# Fermi arcs on a half space

## 1. Premises and conventions

**P1. Bulk.** The electrons are independent, there is no magnetic field, and at all $\mathbf k$ the Hamiltonian is

$$H(\mathbf k)=A(k_x\sigma_x+k_y\sigma_y)+\left[M(k_z)+B(k_x^2+k_y^2)\right]\sigma_z, \tag{1}$$

with $A\equiv\hbar v>0$ and $B>0$. The Pauli matrices act on the band index and obey $\sigma_x\sigma_y=i\sigma_z$ and its cyclic permutations. The term in $B$ is the regulariser.

**P2. Mass function.** With $M_0>0$ and $k_0>0$,

$$M(k_z)=M_0\left(\frac{k_z^2}{k_0^2}-1\right),\qquad A_z\equiv M'(k_0)=\frac{2M_0}{k_0}. \tag{2}$$

**P3. Surface.** The crystal fills $x>0$. The surface is flat, carries no extra potential, and is a hard wall: the wave function vanishes at $x=0$.

By P3, $k_y$ and $k_z$ are conserved, and a state has the form $e^{i(k_yy+k_zz)}\psi(x)$ with a two-component $\psi$. The surface momenta enter the $\sigma_z$ term through the combination

$$m\equiv M(k_z)+Bk_y^2. \tag{3}$$

Definitions:

- A *bound state* is a solution with $\psi$ square-integrable on $x>0$.
- A *node* of $H=\mathbf d(\mathbf k)\cdot\boldsymbol\sigma$ is an isolated zero of $\mathbf d$. Its *chirality* is $\chi=\operatorname{sgn}\det(\partial d_i/\partial k_j)$, with the determinant taken to be nonzero.
- The *projection* of a node is its position in the $(k_y,k_z)$ plane.
- A *Fermi arc* is a curve in that plane on which a bound state has the Fermi energy $E_F$. Energies are measured from the nodes.

## 2. The bulk

**Nodes.** The eigenvalues of (1) are $\pm|\mathbf d|$, so

$$E^2=A^2k_y^2+A^2k_x^2+(m+Bk_x^2)^2 .$$

They vanish when $k_x=k_y=0$ and $M=0$, that is at $\mathbf k=(0,0,\pm k_0)$. There the Jacobian matrix of $\mathbf d$ is $\operatorname{diag}(A,A,\pm A_z)$. The node at $\pm k_0$ therefore has $\chi=\pm1$.

**Projected gap.** At fixed $(k_y,k_z)$, the bulk states with real $k_x$ fill the range

$$E^2\ge A^2k_y^2+\Delta^2,\qquad \Delta^2=\min_{k_x}\left[m^2+(A^2+2Bm)k_x^2+B^2k_x^4\right]. \tag{4}$$

The bracket equals $A^2k_x^2+(m+Bk_x^2)^2$, which vanishes if and only if $k_x=0$ and $m=0$. Hence $\Delta>0$ whenever $m\ne0$. For $m\ge-A^2/2B$ no term in the bracket is negative, the minimum lies at $k_x=0$, and $\Delta=|m|$.

**Chirality as a charge.** Let $\vartheta$ and $\varphi$ be the polar angles of $\mathbf d$. The lower band has the eigenvector

$$|g\rangle=\left(\sin\tfrac{\vartheta}{2},\;-e^{i\varphi}\cos\tfrac{\vartheta}{2}\right)^T .$$

Define the Berry connection as $i\langle g|\nabla g\rangle$. Its $\vartheta$ component is zero and its $\varphi$ component is $-\cos^2(\vartheta/2)$. The curvature is thus $\tfrac12\sin\vartheta\,d\vartheta\,d\varphi$, half the solid angle swept by $\mathbf d$.

On a small sphere around a node, $\mathbf d$ is an invertible linear function of the displacement. Its direction covers the unit sphere once, with orientation $\chi$. The outward Berry flux is $2\pi\chi$, and $\chi$ is also called the *charge* of the node.

**Chern number of a slice.** Fix $k_z$ with $M\neq0$. Then $\varphi$ is the azimuth of $(k_x,k_y)$, and $\vartheta$ depends on $k=(k_x^2+k_y^2)^{1/2}$ alone. At $k=0$, $\cos\vartheta=\operatorname{sgn}M$. As $k\to\infty$ the term $Bk^2$ dominates and $\cos\vartheta\to1$. The flux along $+z$, divided by $2\pi$, is

$$C(k_z)=\frac12\int_0^\infty\sin\vartheta\,\frac{d\vartheta}{dk}\,dk=\frac{\operatorname{sgn}M-1}{2}. \tag{5}$$

So $C=-1$ between the nodes and $C=0$ outside them.

## 3. All bound states of the half space

Replace $k_x$ by $-i\partial_x$. The problem is

$$\left[-iA\sigma_x\partial_x+Ak_y\sigma_y+(m-B\partial_x^2)\sigma_z\right]\psi=E\psi,\qquad\psi(0)=0. \tag{6}$$

The normal probability current is $\hbar^{-1}[A\psi^\dagger\sigma_x\psi+2B\operatorname{Im}(\psi^\dagger\sigma_z\partial_x\psi)]$. It vanishes at the wall, so no probability leaves the crystal. No assumption is made about $E$ or about the spinor.

**Step 1: exponential modes.** Insert $\psi=e^{-\lambda x}u$ with a constant spinor $u$. Then $h(\lambda)u=Eu$, where

$$h(\lambda)=iA\lambda\sigma_x+Ak_y\sigma_y+(m-B\lambda^2)\sigma_z .$$

A nonzero $u$ requires $\det[h(\lambda)-E]=0$:

$$E^2-A^2k_y^2+A^2\lambda^2-(m-B\lambda^2)^2=0. \tag{7}$$

The leading coefficient $-B\sigma_z$ in (6) is invertible. The differential equation thus has four independent solutions, one for each root of (7) counted with multiplicity. Square-integrable solutions are built from roots with $\operatorname{Re}\lambda>0$. Since (7) is even in $\lambda$, there are at most two such roots.

**Step 2: the wall forces a common spinor.** A single mode $e^{-\lambda x}u$ cannot vanish at $x=0$ unless $u=0$. Two decaying roots $\lambda_1,\lambda_2$ are needed. If they are distinct, $\psi(0)=0$ makes their spinors equal and opposite:

$$\psi=\left(e^{-\lambda_1x}-e^{-\lambda_2x}\right)u,\qquad h(\lambda_1)u=h(\lambda_2)u=Eu .$$

Subtract the two eigenvalue equations and divide by $\lambda_1-\lambda_2$:

$$\left[iA\sigma_x-B(\lambda_1+\lambda_2)\sigma_z\right]u=0. \tag{8}$$

For a double root the decaying solution has the form $(u_0+xu)e^{-\lambda x}$, and the wall sets $u_0=0$. Since $xe^{-\lambda x}=-\partial_\lambda e^{-\lambda x}$, equation (6) becomes $x[h(\lambda)-E]u-h'(\lambda)u=0$ for all $x$. This gives $h(\lambda)u=Eu$ and $h'(\lambda)u=0$. The second condition is (8) with $\lambda_1=\lambda_2$, so (8) covers both cases.

**Step 3: the spinor.** The matrix in (8) has determinant $A^2-B^2(\lambda_1+\lambda_2)^2$, which must vanish. The sum of the roots has a positive real part, so $\lambda_1+\lambda_2=A/B$. Equation (8) reduces to $i\sigma_xu=\sigma_zu$. Multiply from the left by $\sigma_z$ and use $\sigma_z\sigma_x=i\sigma_y$:

$$\sigma_yu=-u,\qquad u=\frac{1}{\sqrt2}\begin{pmatrix}1\\-i\end{pmatrix}. \tag{9}$$

**Step 4: the energy.** With $i\sigma_xu=\sigma_zu$ and (9),

$$h(\lambda)u=-Ak_y\,u+(m+A\lambda-B\lambda^2)\,\sigma_zu .$$

The spinor $\sigma_zu$ has $\sigma_y=+1$ and is orthogonal to $u$. The equation $h(\lambda)u=Eu$ therefore splits into two:

$$E=-Ak_y=-\hbar vk_y,\qquad B\lambda^2-A\lambda-m=0. \tag{10}$$

**Step 5: existence.** The roots of the quadratic are

$$\lambda_\pm=\frac{A\pm\sqrt{A^2+4Bm}}{2B},\qquad\lambda_++\lambda_-=\frac AB,\qquad\lambda_+\lambda_-=-\frac mB. \tag{11}$$

Their sum agrees with Step 3. Both must have a positive real part. There are three cases:

- $m\ge0$: the roots are real and their product is not positive. Then $\lambda_-\le0$, and there is no bound state.
- $-A^2/4B\le m<0$: the roots are real, with positive sum and positive product. Both are positive.
- $m<-A^2/4B$: the roots are complex conjugates, with real part $A/2B>0$.

In the last two cases the function of Step 2 solves (6). Hence **a bound state exists if and only if $m<0$, and it is then unique.** Because $Bk_y^2\ge0$, this requires $M(k_z)<0$. On the line $k_y=0$ the two conditions coincide.

**The opposite surface.** Conjugation by $\sigma_z$, combined with $x\to-x$, turns the operator in (6) into the same operator with $k_y\to-k_y$. A crystal filling $x<0$ thus binds a state with spinor $\sigma_zu$ and energy $E=+\hbar vk_y$, under the same condition $m<0$.

**The sign of the regulariser.** Conjugation by $\sigma_x$ reverses the signs of $k_y$, $m$ and $B$ in (6). For $B<0$ the bound state would lie at $m>0$. The premise $B>0$ is what places the state between the nodes.

## 4. Wave function and decay length

Let $m<0$, and write $S=\lambda_++\lambda_-=A/B$ and $P=\lambda_+\lambda_-=|m|/B$. The function

$$f(x)=\frac{e^{-\lambda_-x}-e^{-\lambda_+x}}{\lambda_+-\lambda_-}$$

is real for real roots and for conjugate roots. At a double root it tends to $xe^{-\lambda x}$. Integrate term by term and use $(\lambda_+-\lambda_-)^2=S^2-4P$:

$$\int_0^\infty f^2dx=\frac{1}{S^2-4P}\left(\frac{S}{2P}-\frac2S\right)=\frac{1}{2PS},$$

$$\int_0^\infty xf^2dx=\frac{1}{S^2-4P}\left(\frac{S^2-2P}{4P^2}-\frac{2}{S^2}\right)=\frac{S^2+2P}{4P^2S^2}.$$

The first integral fixes the normalisation. The ratio of the second to the first is the mean depth:

$$\psi(x)=\frac{\sqrt{2A|m|}}{B}\,f(x)\,u,\qquad\langle x\rangle=\frac{A}{2|m|}+\frac BA. \tag{12}$$

Define the *decay length* $\xi$ of the amplitude as the inverse of the smaller $\operatorname{Re}\lambda$. For conjugate roots, $\xi=2B/A$. For real roots, $\xi=1/\lambda_-=\lambda_+/P$, so

$$\xi=\frac{A+\sqrt{A^2-4B|m|}}{2|m|},\qquad 0<|m|\le\frac{A^2}{4B}. \tag{13}$$

The square root lies between $0$ and $A$, which gives $A/2|m|\le\xi<A/|m|$. Expand it in $\epsilon=B|m|/A^2$, using $\sqrt{1-4\epsilon}=1-2\epsilon+O(\epsilon^2)$:

$$\xi=\frac{\hbar v}{|m|}-\frac BA\left[1+O(\epsilon)\right]. \tag{14}$$

On $k_y=0$ the leading term is $\hbar v/|M(k_z)|$. Near a projection, (2) gives $|M|\simeq A_z(k_0-|k_z|)$, and so

$$\xi\simeq\frac{A}{A_z}\,\frac{1}{k_0-|k_z|}. \tag{15}$$

The decay length diverges as the inverse distance to the projection. At $m=0$ the root $\lambda_-$ is zero, and its mode is the bulk wave with $k_x=0$.

## 5. The arc

**The surface band.** By (4) and (10), the bound state lies strictly inside the projected gap wherever $m<0$, and it meets the bulk continuum where $m=0$.

In a slice with $M<0$, the band occupies $|k_y|<\sqrt{|M|/B}$. It leaves the upper continuum at negative $k_y$ and joins the lower one at positive $k_y$, with group velocity $-v$ along $y$. Counting a branch with the sign of its slope gives $-1$ for $M<0$ and $0$ for $M>0$. This equals the Chern number (5).

**The Fermi contour.** Set $E=E_F$ in (10) and impose $m<0$:

$$k_y=-\frac{E_F}{A},\qquad|k_z|<k_0\sqrt{1-\frac{BE_F^2}{A^2M_0}}. \tag{16}$$

This is an open segment, present for $|E_F|<A\sqrt{M_0/B}$. At $E_F=0$ it joins the two projections.

For $E_F\ne0$, the projected bulk Fermi surface near an end of the arc is the region $A^2k_y^2+m^2\le E_F^2$, by (4) with $\Delta=|m|$. The end has $m=0$ and $A|k_y|=|E_F|$, so it lies on the boundary of this region. There the gradient of $A^2k_y^2+m^2$ points along $k_y$, while the arc runs along $k_z$. The arc therefore joins the projected pocket tangentially.

**Counting convention.** Measure the surface momentum $\mathbf q_\parallel=(q_y,q_z)$ from a projection, and draw the circle

$$\Gamma:\quad\mathbf q_\parallel=q(\cos t,\sin t),\qquad-\pi\le t\le\pi .$$

Increasing $t$ is right-handed about the inward normal $+x$. An arc cuts $\Gamma$ wherever a surface band passes through $E_F$. Let $N_\downarrow$ and $N_\uparrow$ count the downward and upward passages as $t$ increases. The *net number of arcs* is

$$N=N_\downarrow-N_\uparrow .$$

Apply this to (10), with $E_F=0$ and $q<k_0$. On $\Gamma$, $E=-Aq\cos t$ and $dE/dt=Aq\sin t$. Around $(0,k_0)$ the arc lies at $t=-\pi/2$, the slope is negative, and $N=+1$. Around $(0,-k_0)$ it lies at $t=\pi/2$, and $N=-1$. In both cases $N=\chi$.

## 6. The wall as seen by the linear theory

Let $B\to0$ at fixed $E$, $k_y$ and $m$. Put $\lambda=\mu A/B$ in (7) and multiply by $B^2/A^4$. In the limit the equation becomes $\mu^2-\mu^4=0$.

- The root $\mu=1$ is a fast decaying mode, $\lambda\simeq A/B$. For it $Bh/A^2\to i\sigma_x-\sigma_z$, so its spinor tends to the $u$ of (9).
- The root $\mu=-1$ grows with $x$ and is discarded.
- The two roots with $\mu\to0$ have finite $\lambda$, with $A^2\lambda^2=A^2k_y^2+m^2-E^2$. They are the modes of the linear Hamiltonian, (1) with $B=0$.

The fast mode dies out within a depth of order $B/A$. At the wall it must cancel the slow part of $\psi$, which is possible if and only if that part is proportional to $u$. The linear Hamiltonian thus inherits the boundary condition

$$\sigma_y\psi(0)=-\psi(0). \tag{17}$$

## 7. Several nodes on one projection

The count is now extended to several nodes and to a surface that mixes them. Premises P4 and P5 replace P1–P3.

**P4. Nodes.** There are $n$ nodes at zero energy, with a common projection and different normal momenta. They are uncoupled in the bulk. Node $j$ has its own envelope $\psi_j$ and the linear, untilted Hamiltonian $(V_j\mathbf q)\cdot\boldsymbol\sigma$. Here $\mathbf q$ is measured from the node, $V_j$ is a real matrix, and $\chi_j=\operatorname{sgn}\det V_j\ne0$.

**Normal form.** A proper rotation of the Pauli matrices leaves $\chi_j$ unchanged. Choose it to turn the first column of $V_j$ along $+x$, with length $A_j$. The coefficient of $\sigma_x$ is then $A_j(q_x+\mathbf c_j\cdot\mathbf q_\parallel)$ for some constant vector $\mathbf c_j$. A factor $\exp(-i\,\mathbf c_j\cdot\mathbf q_\parallel\,x)$ in the envelope removes $\mathbf c_j$ and equals $1$ at the surface. What remains is

$$H_j=-iA_j\sigma_x\partial_x+a_j\sigma_y+b_j\sigma_z,\qquad a_j+ib_j\equiv\rho_je^{i\theta_j}, \tag{18}$$

with $a_j$ and $b_j$ linear in $\mathbf q_\parallel$, and $\rho_j\ge0$.

The rotated $V_j$ is block triangular, so $\chi_j$ is the sign of the Jacobian $\partial(a_j,b_j)/\partial(q_y,q_z)$. This linear map sends $\Gamma$ to an ellipse around the origin. It keeps the sense of rotation for $\chi_j=+1$ and reverses it for $\chi_j=-1$. **One circuit of $\Gamma$ changes $\theta_j$ by $2\pi\chi_j$.**

**Amplitudes.** Expand in the eigenvectors $|\pm\rangle=(1,\pm1)^T/\sqrt2$ of $\sigma_x$:

$$\sqrt{A_j}\,\psi_j(0)=r_j|+\rangle+l_j|-\rangle .$$

The normal current at the surface is $\hbar^{-1}\sum_j(|r_j|^2-|l_j|^2)$. The amplitudes $r_j$ carry current into the crystal, and the $l_j$ carry it towards the surface.

**P5. Boundary.** The surface conserves $\mathbf q_\parallel$ and imposes a linear relation $r=Ul$ between the two $n$-component vectors. The current vanishes for every $l$, so $U$ is unitary. The matrix $U$ is independent of energy and smooth on the disc bounded by $\Gamma$. The circle is chosen so that $\rho_j>|E_F|$ on it for all $j$, and so that the passages through $E_F$ are nondegenerate and have nonzero slope.

Off-diagonal elements of $U$ mix the nodes. The hard wall is a special case: the spinor (9) has $r/l=(1-i)/(1+i)$, so (17) means $U=-i$.

**Step 1: the decaying mode of one node.** In the basis $|\pm\rangle$, for an envelope proportional to $e^{-\lambda_jx}$,

$$H_j=\begin{pmatrix}iA_j\lambda_j&i\rho_je^{-i\theta_j}\\-i\rho_je^{i\theta_j}&-iA_j\lambda_j\end{pmatrix}.$$

Its eigenvalues obey $E^2=\rho_j^2-A_j^2\lambda_j^2$. For $|E|<\rho_j$ there is one decaying mode, which can be parametrised as

$$E=\rho_j\sin\beta_j,\qquad A_j\lambda_j=\rho_j\cos\beta_j,\qquad|\beta_j|<\frac\pi2. \tag{19}$$

Then $iA_j\lambda_j-E=i\rho_je^{i\beta_j}$, and the first row of the eigenvalue equation gives

$$l_j=-e^{i(\theta_j+\beta_j)}\,r_j .$$

**Step 2: the condition for a bound state.** Combine this with $r=Ul$:

$$Wr=r,\qquad W=-UD,\qquad D=\operatorname{diag}\left(e^{i(\theta_j+\beta_j)}\right). \tag{20}$$

The matrix $W(t,E)$ is unitary, with eigenvalues $e^{iw}$. A bound state exists where one of them equals $1$.

For one node with $U=-i$, (20) gives $\theta+\beta=-\pi/2$ modulo $2\pi$. By (19), $E=-a$ and $A\lambda=-b$, so $b$ must be negative. With $a=Ak_y$ and $b=m$, this reproduces (10), the condition $m<0$ and the leading term of (14).

**Step 3: the winding of the determinant.** At $E=E_F$,

$$\arg\det W=\arg\det(-U)+\sum_j(\theta_j+\beta_j)\pmod{2\pi}.$$

Follow each term once around $\Gamma$. The determinant of $U$ is smooth and nonzero on the whole disc, so its phase has no winding. Each $\beta_j$ stays within $(-\pi/2,\pi/2)$ and returns to its starting value. Each $\theta_j$ gains $2\pi\chi_j$. The phase of $\det W$ therefore gains $2\pi\sum_j\chi_j$.

**Step 4: passages through 1.** Take each eigenphase $w$ in $[0,2\pi)$. The sum of the eigenphases is periodic in $t$, because $W$ is. It follows $\arg\det W$ continuously, apart from jumps. It jumps by $-2\pi$ when an eigenvalue passes $1$ counterclockwise, and by $+2\pi$ when one passes clockwise. Over a full circuit the jumps cancel the continuous gain, so

$$n_{\rm ccw}-n_{\rm cw}=\sum_j\chi_j .$$

**Step 5: the direction of each passage.** Let $r$ be a normalised eigenvector of $W$. First-order perturbation theory gives $\partial_Ew=-i\,r^\dagger W^\dagger(\partial_EW)\,r$. Since $U$ does not depend on $E$, $W^\dagger\partial_EW=D^\dagger\partial_ED$. With (19),

$$\frac{\partial w}{\partial E}=\sum_j|r_j|^2\,\frac{\partial\beta_j}{\partial E}=\sum_j\frac{|r_j|^2}{\rho_j\cos\beta_j}>0 .$$

Along a surface band $e^{iw}=1$, and so $dE/dt=-\partial_tw/\partial_Ew$. A counterclockwise passage has $\partial_tw>0$ and is a downward passage of the band through $E_F$. A clockwise passage is an upward one. Hence $N_\downarrow=n_{\rm ccw}$, $N_\uparrow=n_{\rm cw}$, and

$$\boxed{N=\sum_{j=1}^{n}\chi_j} \tag{21}$$

The matrix $U$ has dropped out. At least $|\sum_j\chi_j|$ arcs cut $\Gamma$ for every surface that obeys P5.

**The unsigned number depends on the surface.** Take two nodes of opposite chirality with $\theta_2=-\theta_1$, at $E_F=0$. Let $\tau_x$ be the Pauli matrix that exchanges them. For $U=-i$ each node has one arc, and the two arcs count with opposite signs. For $U=i\tau_x$, $\det(1-W)=2$ at every $t$, and there is no arc. Both surfaces have $N=0$.

## 8. Result

Under P1–P3:

- The surface normal to $x$ binds one state where $M(k_z)+Bk_y^2<0$, and none elsewhere.
- Its energy is $-\hbar vk_y$ for a crystal in $x>0$ and $+\hbar vk_y$ for a crystal in $x<0$.
- At $E_F=0$ the arc is the segment $k_y=0$, $M(k_z)<0$.
- On that segment $\xi\simeq\hbar v/|M(k_z)|$ when $B|M|\ll(\hbar v)^2$, and $\xi$ diverges at the projections.

Under P4 and P5, the net number of arcs at a projection equals the total chirality of the nodes that project onto it.

## 9. Numerical illustration: a (001) surface with projections of net charge 2

Take a model Weyl semimetal with a (001) surface, and let $x$ run along [001]. It has two valleys centred at different normal momenta and uncoupled in the bulk. Each is described by (1) and (2), with $k_x$ measured from the valley centre. The four nodes, labelled W2, project in pairs onto $(0,\pm k_0)$, with net charges $\pm2$.

The parameters are assumed, and the results are those of the model: $v$ = 3 × 10⁵ m/s, $B$ = 0.05 eV nm², $M_0$ = 25 meV and $k_0$ = 0.5 nm⁻¹. Set $E_F=0$. Then $A$ = 0.197 eV nm and $A_z$ = 0.100 eV nm.

**Hard wall for each valley.** By (16), each valley gives one arc of length $2k_0$ = 1 nm⁻¹. The two arcs coincide, and their counts add to $N=\pm2$ at $(0,\pm k_0)$.

How does the band that forms each arc cross the projected gap? The plot shows the surface band (10) of one valley and the continuum edges (4) in the slice $k_z=0$, where $|M|$ = 25 meV, over the range $|k_y|<\sqrt{M_0/B}$ = 0.707 nm⁻¹ in which the state is bound. The band leaves the upper continuum tangentially, passes downward through $E_F$ at $k_y=0$, the midpoint of the arc, and joins the lower continuum, so the slice has one branch of negative slope, in agreement with $C=-1$.

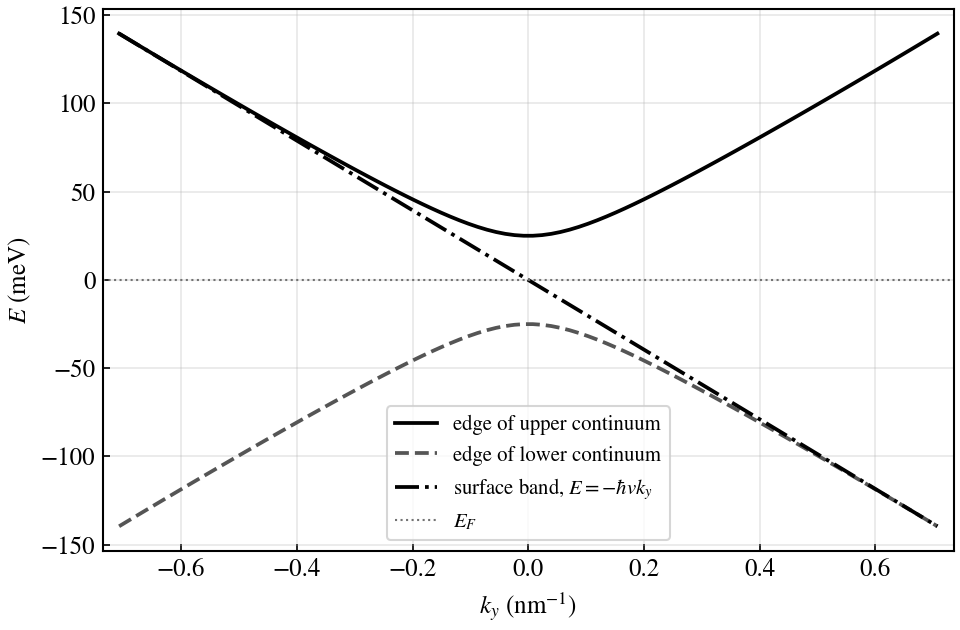

The largest $|M|$ on the arc is $M_0$, and $4BM_0/A^2$ = 0.128 is below $1$. The roots (11) are thus real along the whole arc. Equations (2), (12) and (13) give:

| $k_z/k_0$ | $\lvert M\rvert$ (meV) | $\xi$ (nm) | $\hbar v/\lvert M\rvert$ (nm) | $\langle x\rangle$ (nm) |
|---|---|---|---|---|
| 0 | 25 | 7.6 | 7.9 | 4.2 |
| 0.5 | 18.8 | 10.3 | 10.5 | 5.5 |
| 0.9 | 4.75 | 41.3 | 41.6 | 21.0 |
| 0.99 | 0.497 | 396.7 | 396.9 | 198.7 |

In the last row $\hbar v/|M|$ exceeds $\xi$ by 0.253 nm. The correction in (14) is $B/A$ = 0.253 nm.

**A surface that mixes the valleys.** Near $(0,k_0)$ use the linear form (18), with $a=Aq_y$ and $b=A_zq_z$ for both nodes. Take

$$U=-i\,e^{i\alpha\tau_x},$$

with an assumed mixing angle $\alpha$ = 0.5 rad. The hard wall corresponds to $\alpha=0$.

Here $D$ is a multiple of the unit matrix, so $W$ is diagonal in the eigenvectors of $\tau_x$, with eigenvalues $\tau=\pm1$. Condition (20) becomes $\theta+\beta=-\pi/2-\tau\alpha$ modulo $2\pi$. By (19) there are two surface bands,

$$E_\tau=-Aq_y\cos\alpha+\tau A_zq_z\sin\alpha,\qquad A\lambda_\tau=-A_zq_z\cos\alpha-\tau Aq_y\sin\alpha,$$

each present where $\lambda_\tau>0$. The conditions $E_\tau=0$ and $\lambda_\tau>0$ place the arcs on $\Gamma$ at

$$t_\tau=-\frac\pi2-\tau\delta,\qquad\tan\delta=\frac{A_z}{A}\tan\alpha .$$

Define $R=(A^2\cos^2\alpha+A_z^2\sin^2\alpha)^{1/2}$, so that $\cos\delta=A\cos\alpha/R$ and $\sin\delta=A_z\sin\alpha/R$. Substitution gives, for both arcs,

$$\frac{dE_\tau}{dt}=-qR,\qquad\xi=\frac{1}{\lambda_\tau}=\frac{R}{qA_z}.$$

The two arcs leave the projection at $\delta$ = 0.270 rad on either side of the $-k_z$ direction. On a circle of radius $q$ = 0.02 nm⁻¹, each has a decay length of 89.9 nm and a slope $dE/dt$ of −3.60 meV per radian. Both passages are downward, so $N=2$, the total chirality of the pair of nodes at this projection.